Dear colleague,

Your stacked SOI bank at 900 MHz has one voltage problem and two capacitance scales, and their ratio, together with the number of devices, sets the voltage sharing. Take $N$ off transistors in series from ground (node 0) to the radio-frequency terminal (node $N$), which carries the amplitude $V$. Device $k$ joins nodes $k-1$ and $k$ and has capacitance $C_k$. Each of the $N-1$ internal nodes has the same capacitance $C_p$ to ground. The devices are linear capacitors, and $C_p$ does not depend on their widths. Phasors follow $e^{j\omega t}$.

## The grading

Equal sharing means $V_k=kV/N$, so every device carries $v=V/N$. The current entering node $k$ from above supplies the device below and the parasitic:

$$C_{k+1}v=C_kv+C_p\,kv .$$

Hence $C_{k+1}-C_k=kC_p$, and summing from the grounded end gives

$$C_k=C_1+\frac{k(k-1)}{2}\,C_p .$$

The condition is necessary by this recurrence. It is also sufficient: the capacitance matrix of the internal nodes is positive definite, so the node equations have one solution, and equal sharing satisfies them.

An equal conductance $G$ across every device would leave the sharing intact, because $Gv$ enters and leaves each internal node. I set it to zero below.

## Dimensional analysis

The variables are $V$, the drops $v_k$, $C_1$, $C_p$, $\omega$ and the integers $N$ and $k$. In the base dimensions voltage, charge and time, only $\omega$ contains time, so it can enter no dimensionless group. Therefore $v_k/V$ depends on $N$, $k$ and

$$g=\frac{C_p}{C_1}.$$

Frequency returns when a resistance is added, and I do that twice below: at the internal nodes and in the on state.

For the numbers I use a model bank with $N=$ 12, an assumed $C_1=$ 200 fF, an assumed $C_p=$ 4 fF and an assumed limit $v_b=$ 3 V on the amplitude across one device. Then $g=$ 0.0200, and the graded stack carries $Nv_b=$ 36 V.

## What happens without grading

Let all devices have capacitance $C$, and put $p=C_p/C$. The node equation becomes $V_{k+1}+V_{k-1}=(2+p)V_k$. With $V_0=0$ its solution is

$$V_k=V\,\frac{\sinh ka}{\sinh Na},\qquad \sinh\frac a2=\frac{\sqrt p}{2}.$$

The drops grow towards the terminal, since $v_{k+1}-v_k=pV_k>0$. The top device therefore carries the largest fraction,

$$t_N=\frac{v_N}{V}=1-\cosh a+\sinh a\,\coth Na .$$

**Small $Na$.** Expanding the hyperbolic functions, with $a^2=p+O(p^2)$, gives

$$N t_N=1+\frac{(N-1)(2N-1)}{6}\,p+O(p^2).$$

**Large $Na$.** Here $\coth Na=1+2e^{-2Na}+\dots$, so

$$t_N=1-e^{-a}+2\sinh a\;e^{-2Na}+\dots$$

Since $\coth Na>1$, $t_N$ stays above $1-e^{-a}$ for every $N$. A uniform stack thus has a voltage ceiling that no added device can lift:

$$V<\frac{v_b}{1-e^{-a}}=v_b\left(\frac1{\sqrt p}+\frac12+O(\sqrt p)\right).$$

For small $p$, doubling the ceiling takes about four times the device capacitance.

**Large $p$.** At fixed $N\ge2$, $t_N=1-1/p+2/p^2+O(p^{-3})$, and the top device takes nearly the whole voltage.

The crossover between the first two regimes lies at $Na=1$, or $N\approx1/\sqrt p$ for small $p$. With $C=C_1$ in the model bank this is $N=$ 7.08. At $N=$ 12 the top device carries 1.70 times its equal share, and the ceiling is 22.8 V, below the required 36 V.

$N$, treated as continuous, is varied in the plot of the largest stack amplitude, with $C_1=$ 200 fF, $C_p=$ 4 fF and $v_b=$ 3 V held fixed. The graded stack gains the same voltage with every added device, while the uniform stack falls behind and levels off at its ceiling beyond the crossover.

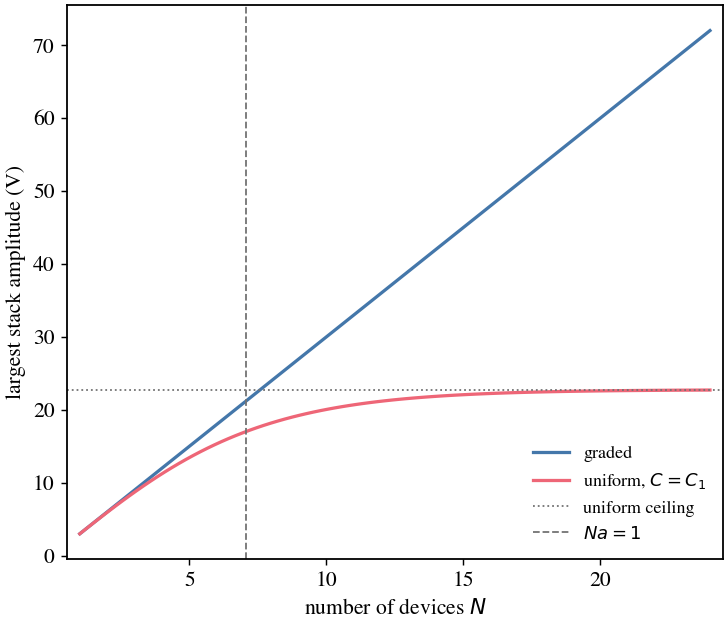

The comparison can also be made at equal total device capacitance. The graded sum is

$$\sum_{k=1}^{N}C_k=NC_1+\frac{N(N^2-1)}{6}C_p ,$$

which is 3544 fF here. Spread evenly, it gives each device 295 fF and a ceiling of 27.3 V. That is still below the requirement: in this model the distribution of capacitance matters, as well as its total.

## The price in off-state capacitance

The current entering the top of the graded stack is $j\omega C_NV/N$. The capacitance seen there is

$$C_{\rm off}=\frac{C_N}{N}=\frac{C_1}{N}+\frac{N-1}{2}C_p .$$

For small $N^2g$ the first term dominates and $C_{\rm off}\approx C_1/N$, with the second term as its correction. For large $N^2g$, $C_{\rm off}\approx(N-1)C_p/2$, and stacking raises the capacitance. With $N$ treated as continuous, the derivative vanishes at

$$N_*=\sqrt{2/g},\qquad C_{\rm off}(N_*)=\sqrt{2C_1C_p}-\frac{C_p}{2}.$$

In the model bank $N_*=$ 10 and the minimum is 38 fF. At the chosen $N$, $C_{\rm off}=$ 38.7 fF.

If the voltage fixes $N$, then $C_1>0$ sets a floor: $C_{\rm off}>(N-1)C_p/2$, here 22 fF. Narrower transistors cannot pass below it; a smaller $C_p$ can.

## The price in on-state resistance

Suppose all of $C_k$ comes from transistor width, so that the on-resistance obeys $R_k=\tau/C_k$ with one constant $\tau$. In the on state I neglect currents through $C_p$ and add the resistances. Then

$$R_{\rm on}C_{\rm off}=\tau\Phi,\qquad \Phi=\frac1N\sum_{k=1}^{N}\frac{C_N}{C_k}.$$

Because $C_N\ge C_k$, $\Phi\ge1$. Each ratio $C_N/C_k$ is non-decreasing in $g$, so a larger $C_1$ lowers $\Phi$ towards 1 while it raises $C_{\rm off}$.

**Small $g$, fixed $N$.** The factor $C_N/C_1$ contributes $gN(N-1)/2$, and the average of $C_1/C_k$ contributes $-g(N^2-1)/6$. Together,

$$\Phi=1+\frac{(N-1)(2N-1)}{6}\,g+O(g^2).$$

This is the coefficient found for the overvoltage of the uniform stack. The uniform stack draws the current $j\omega Ct_NV$ at its top, so it has $C_{\rm off}=Ct_N$, $R_{\rm on}=N\tau/C$ and $R_{\rm on}C_{\rm off}=\tau Nt_N$. To first order in $g=p$, grading therefore removes the overvoltage and leaves $R_{\rm on}C_{\rm off}$ unchanged.

**Large $g$, fixed $N\ge2$.** Using $\sum_{k=2}^{N}1/[k(k-1)]=1-1/N$,

$$\Phi=\frac{N-1}{2}\,g+\frac{N^2-2N+2}{N}+O(1/g).$$

**Large $N$, fixed $g<8$.** The sum $S_N=\sum_{k=1}^{N} C_1/C_k$ converges. Completing the square in $k$ and using the partial-fraction series of $\tanh$ gives

$$S_\infty=\frac{\pi\tanh\pi b}{g\,b},\qquad b=\sqrt{\frac2g-\frac14}.$$

The missing tail is $2/(gN)+O(N^{-3})$, so

$$\Phi=\frac{gS_\infty}{2}(N-1)-1+O(1/N).$$

The on-resistance saturates at $\tau S_\infty/C_1$, while $C_{\rm off}$ keeps growing linearly. For small $g$ the slope $gS_\infty/2$ tends to $\pi\sqrt{g/8}$.

At fixed $N$, the two terms of $C_{\rm off}$ are equal where the grading doubles the top device, $C_1=N(N-1)C_p/2$. For the model bank this is 264 fF. The table keeps $C_1$ and $C_p$ and varies $N$; its last two columns are the largest stack amplitudes.

| $N$ | $C_N$ (fF) | $C_{\rm off}$ (fF) | $\Phi$ | graded (V) | uniform, $C=C_1$ (V) |
|---|---|---|---|---|---|
| 4 | 224 | 56 | 1.07 | 12 | 11.2 |
| 12 | 464 | 38.7 | 1.70 | 36 | 21.2 |
| 36 | 2720 | 75.6 | 4.92 | 108 | 22.8 |

## What the bank sees

Put a bank capacitor $C_b$ in series with the stack. Its on-to-off capacitance ratio is $r=1+C_b/C_{\rm off}$, and its on-state quality factor, with $C_b$ lossless, is $Q=1/(\omega C_bR_{\rm on})$. Their product loses $C_b$:

$$(r-1)\,Q=\frac{1}{\omega\tau\Phi}.$$

A larger $C_b$ buys tuning range with quality factor, one for one. Frequency and $\Phi$ lower the product in the same way.

With an assumed $\tau=$ 100 fs and an assumed $C_b=$ 1 pF, the model gives $R_{\rm on}=$ 4.39 Ω, $r=$ 26.9 and $Q=$ 40.3 at 900 MHz. The product $(r-1)Q$ is 1040; at $\Phi=1$ it would be 1770.

## If the parasitic is misjudged

Suppose you grade for $C_p$, but every internal node has $C_p(1+\varepsilon)$. To first order, node $k$ loses the extra current $j\omega\varepsilon C_p\,kV/N$. I need its effect on node $N-1$ with the terminal voltage held fixed.

Inject a test current at node $N-1$ with the terminal grounded. Below the injection point the voltages are again proportional to $k$, since that profile solves the graded node equations. The capacitance from node $N-1$ downwards, its own $C_p$ included, is $C_N/(N-1)$. Adding $C_N$ towards the terminal gives $NC_N/(N-1)$. By reciprocity, a current at node $k$ moves node $N-1$ by the fraction $k/(N-1)$ of what the same current does at node $N-1$. Summing $k^2$ over the internal nodes yields

$$\frac{v_N}{V/N}=1+\chi\varepsilon+O(\varepsilon^2),\qquad \chi=\frac{(N-1)(2N-1)}{6}\,\frac{C_p}{C_N}.$$

For small $N^2g$, $\chi\approx g(N-1)(2N-1)/6$. For large $N^2g$,

$$\chi=\frac{2N-1}{3N}\left[1-\frac{2}{gN(N-1)}+\dots\right].$$

In all cases $\chi<2/3$. The graded stack therefore does not amplify a small common error in $C_p$ at its top device, however long it is. The model bank has $\chi=$ 0.364, so an assumed error of 20 percent raises the top amplitude by 7.27 percent to first order.

## Where frequency enters the sharing

Let bias resistors add a conductance $G_p$ from each internal node to ground. The node admittance $j\omega C_p+G_p$ is the previous problem with $\varepsilon=-jG_p/(\omega C_p)$. Hence, at high frequency,

$$\frac{v_N}{V/N}=1-j\,\frac{\omega_x}{\omega}+O(\omega^{-2}),\qquad \omega_x=\frac{(N-1)(2N-1)}{6}\,\frac{G_p}{C_N}.$$

The first correction is in quadrature, so the amplitude changes at second order. At low frequency, $\omega C_N\ll G_p$, the resistors hold the internal nodes near ground and

$$\frac{v_N}{V}=1-j\,\frac{\omega C_N}{G_p}+O(\omega^2).$$

The top device then takes almost all of $V$, and the capacitance grading no longer protects it. The quadrature term of the high-frequency form reaches unit size at $\omega=\omega_x$.

With an assumed $1/G_p=$ 100 kΩ, $\omega_x/2\pi=$ 145 MHz. At 900 MHz the quadrature term is 0.161. Since $\omega_x\propto G_p$, doubling the bias resistance halves both numbers.